"Closed shells carry no spin, so it does no harm to keep them in the densities from which a spin density is computed." With exact numbers, this is true. For stored numbers with small errors, panel (d) sets the limit.

The case is triplet methylene, from a full configuration interaction of six active electrons. Here $D$ is the spin-summed one-particle density, $X$ the exchange contraction of the two-particle density, and $Q$ the spin density for $M_s=1$. Its diagonal element is half the height of the line above the point: $Q=[(2-N/2)D-X]/2$.

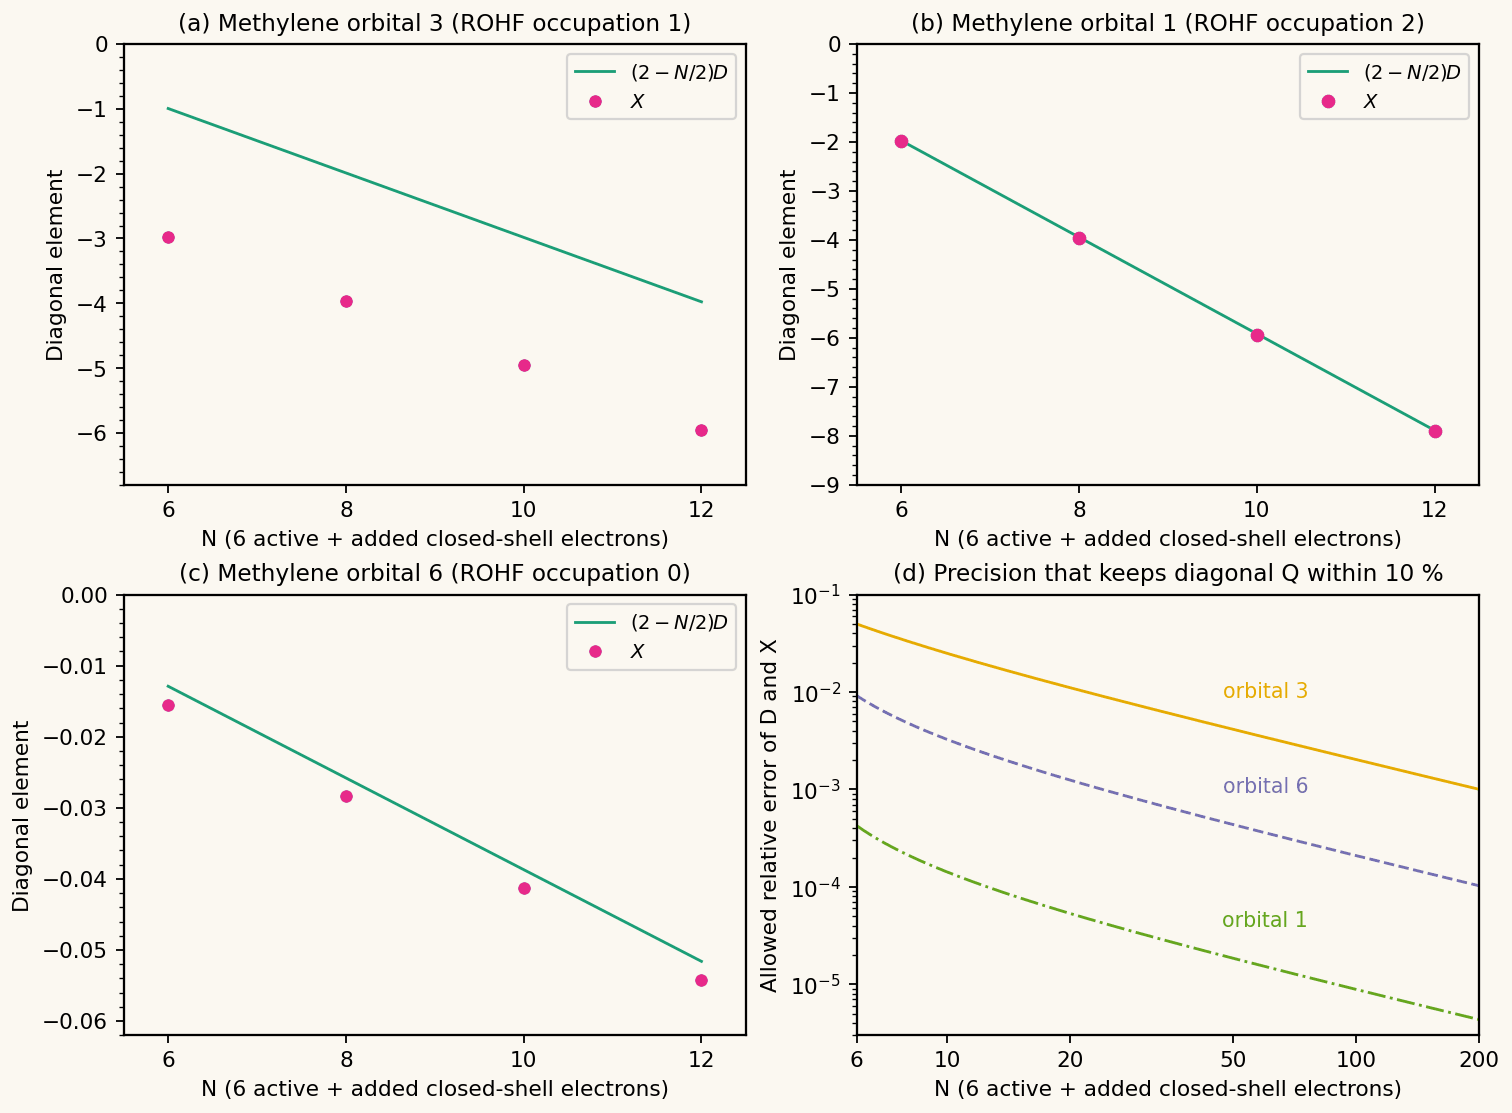

In (a), that height stays the same as closed shells are added, while both terms grow. In (b), it is hidden under the markers, so small relative errors can swamp it.

Suppose your arrays have relative errors up to $3\times10^{-4}$, and you want every labelled orbital in (d) within 10 % even in the worst case. Follow the green curve from $N=6$ to $N=8$, which adds methylene's carbon 1s pair, and choose whether to keep that pair. If only orbital 3 matters, the yellow curve lets you keep it, and many more; beyond $N=8$, the added shells are a model extension.